# Fowler–Nordheim tunnelling of Si valence electrons through a two-band oxide

## Problem

A silicon substrate carries a gate oxide and a metal gate. The gate is biased positive, so electrons tunnel from the silicon towards it. An electron at the Si conduction edge meets a barrier $\phi_c$, the conduction-band offset. An electron at the Si valence edge lies lower by the silicon gap and meets the barrier $\phi_v=\phi_c+E_{g,\mathrm{Si}}$.

The oxide is a model insulator that stands for SiO₂. Its gap, band offset and mass are assumed parameters, so the numerical results below belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Oxide thickness | $d$ | 10 nm | given |
| Voltage across the oxide | $V_\mathrm{ox}$ | 9 V | given |
| Si band gap at 300 K | $E_{g,\mathrm{Si}}$ | 1.12 eV | compiled value (Wing 2021) |
| Oxide band gap | $E_g$ | 9 eV | assumed |
| Conduction-band offset | $\phi_c$ | 3.1 eV | assumed |
| Oxide band-edge mass | $m$ | 0.5 $m_e$ | assumed |

Here $m_e$ is the free-electron mass. Throughout, $q>0$ is the elementary charge, $F$ is the magnitude of the oxide field, and barrier heights are energies. Work under these premises:

- The oxide contains no charge, so the field $F=V_\mathrm{ox}/d$ is uniform. The interfaces are abrupt and the barrier includes no image potential.
- Tunnelling is elastic, with zero wave vector parallel to the interface. The Si band edges are taken at the interface, without confinement shifts, and the gate has empty states at the electron's energy.
- The oxide has one conduction band and one valence band, coupled by a term linear in the wave vector.
- The transmission $T$ of an incident electron is the WKB exponential with its prefactor set to one, $T=\exp(-2\int\kappa\,dx)$. Here $\kappa$ is the decay constant of the wave function, and the integral runs over the forbidden part of the path.

**Tasks**

1. Derive the decay constant in the oxide gap.
2. Derive $\ln T$ for a triangular barrier of height $\phi$.
3. Check the result in the limits $\phi\ll E_g$ and $\phi=E_g$.
4. Evaluate $T$ at both Si band edges and compare it with the result for a parabolic oxide band. Find the field at which the valence electron reaches the transmission that the conduction electron has at the given bias, and find how fast $T$ falls below the valence edge.
5. Find the mass that a parabolic formula needs in order to reproduce each exponent.
6. Repeat the valence-edge calculation for an oxide of thickness $d'$ = 2 nm at the same field.

## Solution

### 1. Decay constant in the gap

Measure the energy $\varepsilon$ from the local middle of the oxide gap. The two coupled bands are described by

$$
H(k)=\begin{pmatrix}E_g/2 & \hbar vk\\ \hbar vk & -E_g/2\end{pmatrix},
\qquad
\varepsilon^2=\frac{E_g^2}{4}+\hbar^2v^2k^2 ,
$$

where the velocity $v$ sets the coupling and the second relation follows from $\det(H-\varepsilon)=0$. To second order in $k$ the energies are $\pm(E_g/2+\hbar^2v^2k^2/E_g)$. Equating the quadratic term to $\hbar^2k^2/2m$ shows that electrons and holes in this model share the band-edge mass

$$
m=\frac{E_g}{2v^2}.
$$

Let $E$ be the depth of the electron's energy below the oxide conduction edge, so that $\varepsilon=E_g/2-E$. Inside the gap, $0<E<E_g$, the wave vector is imaginary. Putting $k=i\kappa$ gives

$$
\hbar^2v^2\kappa^2=\frac{E_g^2}{4}-\left(\frac{E_g}{2}-E\right)^2=E\,(E_g-E).
$$

Eliminating $v$ in favour of $m$ yields the Franz dispersion,

$$
\kappa^2=\frac{2m}{\hbar^2}\,E\left(1-\frac{E}{E_g}\right). \tag{1}
$$

The decay constant vanishes at both band edges and is largest at midgap, where

$$
\kappa_\mathrm{max}=\frac{\sqrt{2mE_g}}{2\hbar}. \tag{2}
$$

A single parabolic band of the same mass has $\kappa_\mathrm{par}=\sqrt{2mE}/\hbar$. The coupling to the valence band multiplies this by $\sqrt{1-E/E_g}$, so the two-band wave function decays more slowly at every depth in the gap.

The decay constant derived in step 1, equation (1), is plotted across the oxide gap together with $\kappa_\mathrm{par}$, for $E_g$ = 9 eV and $m$ = 0.5 $m_e$. The curves agree near the conduction edge, but the parabolic one keeps rising, while the two-band one peaks at $\kappa_\mathrm{max}$ = 5.43 nm⁻¹ and returns to zero at the oxide valence edge. An electron from the Si valence edge enters at the marked depth $\phi_v$ = 4.22 eV, close to this maximum.

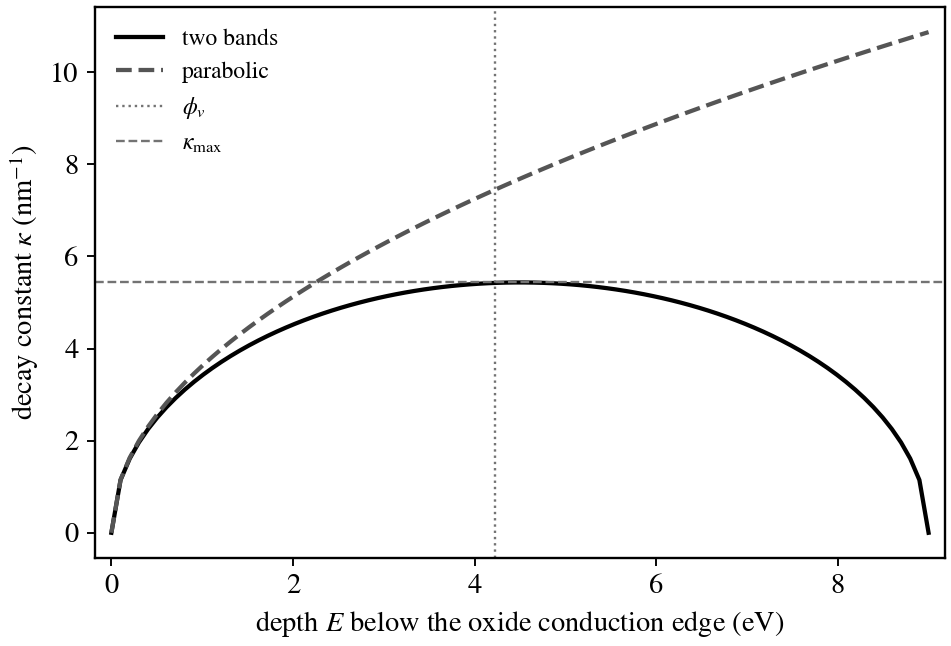

### 2. Exponent for the triangular barrier

Let $x$ run from the Si/oxide interface towards the gate. The oxide conduction edge falls by $qFx$ while the electron's energy stays fixed. An electron that enters at depth $\phi$ therefore has

$$
E(x)=\phi-qFx .
$$

It reaches the oxide conduction band at the turning point $x_t=\phi/qF$. The barrier is triangular, which defines the Fowler–Nordheim regime, when this point lies inside the oxide. The electron must also enter within the oxide gap. The two conditions are

$$
qFd\ge\phi,\qquad 0<\phi\le E_g. \tag{3}
$$

Change the variable from $x$ to $E$ with $dx=-dE/qF$, and then to $s=E/E_g$. With $u=\phi/E_g$, equation (1) gives

$$
\ln T=-\frac{2}{qF}\int_0^{\phi}\kappa\,dE
=-\frac{2\sqrt{2m}\,E_g^{3/2}}{\hbar qF}\int_0^u\sqrt{s(1-s)}\,ds .
$$

Substitute $s=\sin^2\theta$, so that $ds=2\sin\theta\cos\theta\,d\theta$ and the upper limit is $\theta_0=\arcsin\sqrt u$. The integrand becomes $2\sin^2\theta\cos^2\theta=(1-\cos4\theta)/4$, and

$$
\int_0^u\sqrt{s(1-s)}\,ds=\frac14\left(\theta_0-\frac{\sin4\theta_0}{4}\right).
$$

The double-angle formulas give $\sin2\theta_0=2\sqrt{u(1-u)}$ and $\cos2\theta_0=1-2u$. Hence $\sin4\theta_0=4(1-2u)\sqrt{u(1-u)}$, and the integral equals $G(u)/4$ with

$$
G(u)=\arcsin\sqrt u-(1-2u)\sqrt{u(1-u)} . \tag{4}
$$

The arcsine is in radians and lies between $0$ and $\pi/2$. Under the conditions (3), the exponent is

$$
\boxed{\;\ln T=-\frac{\sqrt{2m}\,E_g^{3/2}}{2\hbar qF}\left[\arcsin\sqrt u-(1-2u)\sqrt{u(1-u)}\right]\;} \tag{5}
$$

For the numerical work, write it as

$$
\ln T=-\frac{B}{F},\qquad B=F_0\,G(u),\qquad F_0=\frac{\sqrt{2m}\,E_g^{3/2}}{2\hbar q}. \tag{6}
$$

Both $F_0$ and $B$ have the dimension of a field, and neither depends on $F$. A plot of $\ln T$ against $1/F$ is therefore a straight line of slope $-B$ throughout the range (3).

### 3. Two limits

**Shallow barrier.** Integrating $\kappa_\mathrm{par}$ over the same triangle gives $\ln T_\mathrm{par}=-B_\mathrm{par}/F$, with the parabolic Fowler–Nordheim constant

$$
B_\mathrm{par}=\frac{4\sqrt{2m}\,\phi^{3/2}}{3\hbar q}. \tag{7}
$$

Divide (6) by (7) and put $s=ut$ in the integral that defines $G$:

$$
r(u)\equiv\frac{B}{B_\mathrm{par}}=\frac{3\,G(u)}{8\,u^{3/2}}=\frac32\int_0^1\sqrt{t\,(1-ut)}\,dt . \tag{8}
$$

Expanding the square root in $u$ gives $r=1-\tfrac{3}{10}u+O(u^2)$. Equation (5) thus reduces to the parabolic result as $\phi/E_g\to0$. The integrand in (8) decreases with $u$ at each $t>0$, so $r$ falls monotonically, from $1$ at $u=0$ to $3\pi/16$ at $u=1$.

**Whole gap.** At $u=1$ the electron crosses from the oxide valence edge to the oxide conduction edge. Since $G(1)=\pi/2$,

$$
\ln T=-\frac{\pi\sqrt{2m}\,E_g^{3/2}}{4\hbar qF}=-\frac{\pi E_g^2}{4\hbar vqF}.
$$

The Landau–Zener formula gives an independent route to this value. It applies to two levels with a constant coupling $\Delta$ whose separation is swept linearly through zero at a rate $\Lambda$, starting and ending far from the crossing. The probability of changing from one adiabatic branch to the other is then $\exp(-2\pi\Delta^2/\hbar\Lambda)$.

In the basis $(1,\pm1)/\sqrt2$, the matrix $H$ has diagonal elements $\pm\hbar vk$ and coupling $\Delta=E_g/2$. A uniform field changes $\hbar k$ at the rate $qF$, so $\Lambda=2vqF$. The Landau–Zener exponent is $-\pi E_g^2/(4\hbar vqF)$, in agreement with (5).

### 4. Numbers for the two Si band edges

The field and the valence-edge barrier are

$$
F=\frac{9\ \mathrm{V}}{10\ \mathrm{nm}}=0.900\ \mathrm{V/nm},
$$

$$
\phi_v=3.1\ \mathrm{eV}+1.12\ \mathrm{eV}=4.22\ \mathrm{eV}.
$$

The turning point lies at $x_t=\phi_v/qF$ = 4.69 nm, inside the oxide, and $\phi_v<E_g$. The conditions (3) hold for the valence electron, and therefore also for the conduction electron with its lower barrier.

With energies in eV and lengths in nm, the mass enters through

$$
\frac{\sqrt{2m}}{\hbar}=3.623\ \mathrm{nm^{-1}\,eV^{-1/2}} .
$$

An energy of 1 eV divided by $q$ is 1 V, so

$$
F_0=\frac{(3.623\ \mathrm{nm^{-1}\,eV^{-1/2}})\,(9\ \mathrm{eV})^{3/2}}{2q}=48.91\ \mathrm{V/nm}.
$$

For the valence electron, $u_v=\phi_v/E_g$ = 0.4689. Equations (4) and (6) then give

$$
G(u_v)=0.7543-0.0311=0.7232,
$$

$$
\ln T_v=-\frac{F_0\,G(u_v)}{F}=-\frac{35.37\ \mathrm{V/nm}}{0.900\ \mathrm{V/nm}}=-39.3.
$$

The valence-edge transmission is **$T_v$ = 8.6 × 10⁻¹⁸**. The same steps for the conduction edge, together with (7) for the parabolic band, complete the table.

| Quantity | Conduction edge | Valence edge |
|---|---|---|
| $\phi$ (eV) | 3.1 | 4.22 |
| $u$ | 0.344 | 0.469 |
| $x_t$ (nm) | 3.44 | 4.69 |
| $G(u)$ | 0.479 | 0.723 |
| $B$ (V/nm) | 23.4 | 35.4 |
| $B_\mathrm{par}$ (V/nm) | 26.4 | 41.9 |
| $r=B/B_\mathrm{par}$ | 0.889 | 0.845 |
| $\ln T$ | −26.0 | −39.3 |
| $T$ | 4.9 × 10⁻¹² | 8.6 × 10⁻¹⁸ |
| $T_\mathrm{par}$ | 1.9 × 10⁻¹³ | 6.2 × 10⁻²¹ |
| $T/T_\mathrm{par}$ | 26 | 1400 |

The two-band dispersion reduces the magnitude of the exponent by 11% at the conduction edge and by 16% at the valence edge. The resulting gain in transmission is

$$
\frac{T}{T_\mathrm{par}}=\exp\left[\frac{(1-r)\,B_\mathrm{par}}{F}\right].
$$

Both $1-r$ and $B_\mathrm{par}$ grow with $\phi$, so the gain is larger for the valence electron. The ratio of the two transmissions is $T_v/T_c$ = 1.8 × 10⁻⁶, whereas the parabolic band gives 3.3 × 10⁻⁸.

**Field for equal transmission.** By (6), the valence electron reaches the tabulated $T_c$ at the field $F^*$ for which $B_v/F^*=B_c/F$:

$$
F^*=F\,\frac{G(u_v)}{G(u_c)}=1.36\ \mathrm{V/nm}.
$$

This corresponds to an oxide voltage of 13.6 V. The ratio $F^*/F$ = 1.51 does not depend on the assumed mass, because $F_0$ cancels.

**Electrons below the valence edge.** An electron lying an energy $\delta$ below the Si valence edge meets the barrier $\phi_v+\delta$. Differentiating the integral for $\ln T$ with respect to its upper limit gives $d\ln T/d\phi=-2\kappa(\phi)/qF$. To first order in $\delta$,

$$
\ln T=\ln T_v-\frac{\delta}{w},\qquad w=\frac{qF}{2\kappa(\phi_v)} .
$$

Equation (1) gives $\kappa(\phi_v)$ = 5.42 nm⁻¹, so

$$
w=\frac{0.900\ \mathrm{eV/nm}}{2\times5.42\ \mathrm{nm^{-1}}}=83.0\ \mathrm{meV}.
$$

To this order, the transmission falls by a factor $e$ over an energy $w$ below the valence edge.

### 5. Apparent parabolic mass

Since $B_\mathrm{par}\propto\sqrt m$, equation (7) reproduces the two-band slope $B$ at a given barrier height if $m$ is replaced by

$$
m_\mathrm{app}=m\,r(u)^2. \tag{9}
$$

The tabulated values of $r$ give $m_\mathrm{app}$ = 0.395 $m_e$ for the conduction edge and 0.357 $m_e$ for the valence edge. Both lie below the band-edge mass of 0.5 $m_e$.

Because $r$ decreases monotonically, no single parabolic mass reproduces the slopes for two different barrier heights. Suppose the mass is fixed from the conduction-edge slope and then used in (7) for the valence electron. The predicted slope is

$$
r(u_c)\,B_\mathrm{par}(\phi_v)=37.2\ \mathrm{V/nm},
$$

against the two-band value of 35.4 V/nm. At the given field, this procedure underestimates $T_v$ by a factor of 8.0.

### 6. Thin oxide at the same field

Across $d'$ = 2 nm the oxide conduction edge falls by $qFd'$ = 1.80 eV. This is less than $\phi_v$, so the first condition in (3) is not met and the barrier is trapezoidal. The electron reaches the gate while still inside the oxide gap, at the depth

$$
\phi_d=\phi_v-qFd'=2.42\ \mathrm{eV},\qquad u_d=\frac{\phi_d}{E_g}=0.269.
$$

The energy integral of step 2 now runs from $\phi_d$ to $\phi_v$. The same antiderivative gives

$$
\ln T=-\frac{F_0}{F}\,\bigl[G(u_v)-G(u_d)\bigr]. \tag{10}
$$

Since $G(0)=0$, this joins (5) continuously at $qFd'=\phi_v$. Inserting the numbers,

$$
\ln T=-\frac{48.91\ \mathrm{V/nm}}{0.900\ \mathrm{V/nm}}\,\bigl(0.7232-0.3402\bigr)=-20.8,
$$

so the valence-edge transmission of the thin oxide is **$T$ = 9.1 × 10⁻¹⁰**.

Equation (2) provides a check. The decay constant cannot exceed $\kappa_\mathrm{max}$ = 5.43 nm⁻¹, and the forbidden path cannot be longer than $d'$. For any entry depth within the gap and any field, therefore,

$$
\ln T\ge-2\kappa_\mathrm{max}d'=-21.7.
$$

The computed exponent obeys this bound and reaches 96% of its magnitude. The valence electron enters near midgap, and along its path through the thin oxide $\kappa$ falls from 99.8% to 88.7% of $\kappa_\mathrm{max}$.